# Dielectric suppression of soft bremsstrahlung

Dear colleague,

A fast electron that is deflected in matter radiates fewer soft photons than the same electron deflected in the same way in vacuum. The reason is the phase velocity of the photon in the medium. Below I derive the suppression factor and then evaluate it for your 25 GeV electrons in graphite.

## Premises and conventions

I use SI units. The photon has angular frequency $\omega$ and energy $k=\hbar\omega$. The electron has energy $E=\gamma mc^2$ and speed $v=\beta c$, and $\alpha=e^2/(4\pi\varepsilon_0\hbar c)$.

1. The electron is ultrarelativistic, $\gamma\gg1$, and the photon is soft, $k\ll E$. The emission amplitude is then that of the classical current of the electron.
2. One elastic collision with a nucleus at $t=0$ turns the velocity from $\mathbf v_1$ to $\mathbf v_2$ through a small angle $\Delta$ with $\gamma\Delta\ll1$. It is short compared with the time over which the radiation forms.
3. Other collisions are disregarded. This requires the mean square deflection they build up while the radiation forms to be small compared with $\mu^2$, an angular scale squared defined below.
4. The medium is homogeneous, unbounded and transparent. The frequency $\omega$ is far above the plasma frequency $\omega_p$ and the binding frequencies of the atomic electrons.

## The dielectric function

By premise 4 each atomic electron scatters the photon as a free electron at rest. To lowest order in $\alpha$, its forward Compton amplitude is $-r_e$ at every photon energy, with $r_e=e^2/(4\pi\varepsilon_0mc^2)$. For $n_e$ electrons per volume the forward-scattering relation gives the refractive index

$$\sqrt{\epsilon}=1-\frac{2\pi n_e r_e c^2}{\omega^2}=1-\frac{\omega_p^2}{2\omega^2},\qquad \omega_p^2=\frac{n_ee^2}{\varepsilon_0m}.$$

Squaring and keeping the leading order in $\omega_p^2/\omega^2$,

$$\epsilon=1-\frac{\omega_p^2}{\omega^2}.$$

## The formation length

Let the photon go forward. After a path $l=vt$ the phase of the emitted wave, seen along the electron's path, has advanced by $\omega t(1-\sqrt\epsilon\,\beta)$. I define the formation length $l_f$ as the path on which this phase equals 1:

$$l_f=\frac{v}{\omega(1-\sqrt\epsilon\,\beta)}.$$

With $\beta\simeq1-1/(2\gamma^2)$ and the index above,

$$1-\sqrt\epsilon\,\beta\simeq\frac12\left(\frac1{\gamma^2}+\frac{\omega_p^2}{\omega^2}\right)\equiv\frac{\mu^2}{2}.$$

This defines $\mu$. Setting $v\simeq c$ in the numerator,

$$l_f=\frac{2c}{\omega\mu^2}=\frac{2\gamma^2c\,\omega}{\omega^2+\gamma^2\omega_p^2}.$$

For $\omega_p=0$ it becomes the vacuum length $l_0=2\gamma^2c/\omega$.

A shorter formation length does not by itself fix the photon number. For that we need the emission amplitude.

## The emission amplitude

A classical current in a transparent medium emits, summed over polarisations,

$$\frac{d^2N}{d\omega\,d\Omega}=\frac{\alpha\sqrt\epsilon\,\omega}{4\pi^2c^2}\left|\int_{-\infty}^{\infty}\mathbf v_\perp(t)\,e^{i\omega(t-\sqrt\epsilon\,\hat{\mathbf n}\cdot\mathbf r(t)/c)}\,dt\right|^2$$

photons per frequency and solid angle. Here $\hat{\mathbf n}$ is the photon direction and $\mathbf v_\perp$ the part of the velocity perpendicular to it.

The path is $\mathbf r=\mathbf v_1t$ before the collision and $\mathbf r=\mathbf v_2t$ after it. Put $D_i=1-\sqrt\epsilon\,\hat{\mathbf n}\cdot\mathbf v_i/c$. Since $\epsilon<1$, both $D_i$ are positive. With a factor $e^{-\eta|t|}$ and $\eta\to0^+$, the two half-lines give

$$\int_{-\infty}^0e^{i\omega D_1t}dt=-\frac{i}{\omega D_1},\qquad\int_0^\infty e^{i\omega D_2t}dt=\frac{i}{\omega D_2}.$$

Hence

$$\frac{d^2N}{d\omega\,d\Omega}=\frac{\alpha\sqrt\epsilon}{4\pi^2\omega}\left|\frac{\mathbf v_{2\perp}}{cD_2}-\frac{\mathbf v_{1\perp}}{cD_1}\right|^2.$$

Now use small angles. Let the two-component vector $\boldsymbol\theta$ be the photon direction and $\boldsymbol\Delta$ the final electron direction, both measured from $\mathbf v_1$. To leading order,

$$\frac{\mathbf v_{1\perp}}c=-\boldsymbol\theta,\quad\frac{\mathbf v_{2\perp}}c=\boldsymbol\Delta-\boldsymbol\theta,\quad D_1=\frac{\mu^2+\theta^2}2,\quad D_2=\frac{\mu^2+|\boldsymbol\theta-\boldsymbol\Delta|^2}2.$$

The prefactor $\sqrt\epsilon$ becomes 1 at this order. In the denominators the same small term $\omega_p^2/\omega^2$ must stay, because it stands beside $1/\gamma^2$ and not beside 1. The result is

$$\frac{d^2N}{d\omega\,d^2\theta}=\frac{\alpha}{\pi^2\omega}\left|\mathbf F(\boldsymbol\theta-\boldsymbol\Delta)-\mathbf F(\boldsymbol\theta)\right|^2,\qquad\mathbf F(\boldsymbol\theta)=\frac{\boldsymbol\theta}{\mu^2+\theta^2}.$$

## The sum over photon directions

Since $\mu\ge1/\gamma$, premise 2 also gives $\Delta\ll\mu$. The difference is then $-(\boldsymbol\Delta\cdot\nabla)\mathbf F$ to first order in $\Delta$. With $D=\mu^2+\theta^2$ its square is

$$\frac{\Delta^2}{D^2}-\frac{4(\boldsymbol\theta\cdot\boldsymbol\Delta)^2}{D^3}+\frac{4\theta^2(\boldsymbol\theta\cdot\boldsymbol\Delta)^2}{D^4}.$$

Averaging over azimuth replaces $(\boldsymbol\theta\cdot\boldsymbol\Delta)^2$ by $\theta^2\Delta^2/2$, which leaves

$$\Delta^2\,\frac{D^2-2\theta^2D+2\theta^4}{D^4}=\Delta^2\,\frac{\mu^4+\theta^4}{(\mu^2+\theta^2)^4}.$$

With $u=\theta^2/\mu^2$ and $d^2\theta\to\pi\mu^2du$, the angular integral is

$$\frac{\pi\Delta^2}{\mu^2}\int_0^\infty\frac{1+u^2}{(1+u)^4}\,du=\frac{\pi\Delta^2}{\mu^2}\left(\frac13+\frac13\right)=\frac{2\pi\Delta^2}{3\mu^2}.$$

The upper limit may be set to infinity because the integrand falls as $u^{-2}$, so the integral converges at angles of order $\mu\ll1$. Therefore

$$\frac{dN}{d\omega}=\frac{2\alpha}{3\pi}\,\frac{\Delta^2}{\omega\mu^2}.$$

## The suppression factor

In vacuum $\mu^2=1/\gamma^2$, and the same deflection gives $dN_0/d\omega=2\alpha\gamma^2\Delta^2/(3\pi\omega)$. Dividing the two spectra,

$$\boxed{S=\frac{dN/d\omega}{dN_0/d\omega}=\frac{1}{\gamma^2\mu^2}=\frac{k^2}{k^2+(\gamma\hbar\omega_p)^2}=\frac{l_f}{l_0}}$$

The factor does not contain $\Delta$. It therefore also multiplies the spectrum averaged over any fixed distribution of deflections that satisfies $\gamma\Delta\ll1$.

For the infrared behaviour, insert $S$ into the spectrum:

$$\frac{dN}{dk}=\frac{2\alpha\gamma^2\Delta^2}{3\pi}\,\frac{k}{k^2+(\gamma\hbar\omega_p)^2}.$$

For $k\ll\gamma\hbar\omega_p$ this is proportional to $k$, where the vacuum spectrum goes as $1/k$. The number of photons between $k_1$ and $k_2$ is

$$N=\frac{\alpha\gamma^2\Delta^2}{3\pi}\ln\frac{k_2^2+(\gamma\hbar\omega_p)^2}{k_1^2+(\gamma\hbar\omega_p)^2}.$$

It stays finite when the formula is continued to $k_1\to0$, whereas the vacuum number grows as $\ln(k_2/k_1)$. The $1/k$ divergence is thus removed from the formula. The continuation itself leaves premise 4; the formula describes the spectrum at frequencies where all four premises hold.

The spectrum in the medium is compared here with the vacuum spectrum for the same $\gamma$ and $\Delta$, with $k$ in units of $\gamma\hbar\omega_p$. The two curves merge at large $k$. The medium curve peaks at $k=\gamma\hbar\omega_p$, where it has half the vacuum value, and towards smaller $k$ it falls while the vacuum curve keeps rising.

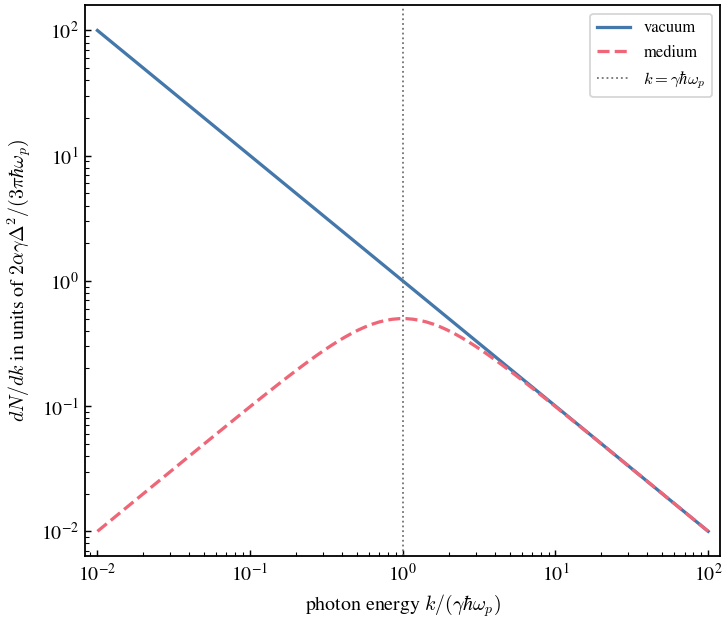

## Your electrons in graphite

Take an ideal AB-stacked crystal with the compiled lattice constants $a=$ 2.461 Å (Wikipedia) and $c_0=$ 6.7076 Å (Lebedeva 2016). The hexagonal cell has volume $\sqrt3a^2c_0/2$ and holds 4 atoms with $Z=6$ electrons each. This gives

- $n_e=24/(\sqrt3a^2c_0/2)=$ 682 nm⁻³,
- $\hbar\omega_p=$ 30.7 eV,
- $\gamma=$ 4.89 × 10⁴,
- $\gamma\hbar\omega_p=$ 1.50 MeV, the photon energy at which $S=1/2$.

Choose a photon energy $k=$ 200 keV. Then

- the vacuum formation length is $l_0=$ 4.72 mm,
- the length in graphite is $l_f=$ 0.0825 mm,
- the suppression factor is $S=$ 0.0175.

For an assumed deflection with $\gamma\Delta=$ 0.1, the number of photons per unit of $\ln k$ is 1.55 × 10⁻⁵ in vacuum and 2.70 × 10⁻⁷ in graphite.

The premises can be checked with the same numbers. The ratio $k/E$ is 8.0 × 10⁻⁶, and $\omega_p/\omega$ is 1.5 × 10⁻⁴. The unscreened hydrogen-like K-shell energy $Z^2\,\mathrm{Ry}$ is 490 eV, below one hundredth of $k$.

For premise 3, the small-angle Rutherford law $d\sigma/d\Omega=4Z^2\alpha^2(\hbar c)^2/(E^2\delta^4)$ gives a mean square deflection over one formation length of

$$\langle\delta^2\rangle=8\pi\frac{n_e}{Z}Z^2\alpha^2\left(\frac{\hbar c}{E}\right)^2\Lambda\,l_f,$$

where $\Lambda$ is the logarithm of the ratio of the largest to the smallest angle. With an assumed $\Lambda=$ 10, $\langle\delta^2\rangle/\mu^2=$ 0.012, so premise 3 holds in this model at the chosen photon energy. Under these premises, graphite reduces the emission at 200 keV to 1.75 percent of its vacuum value.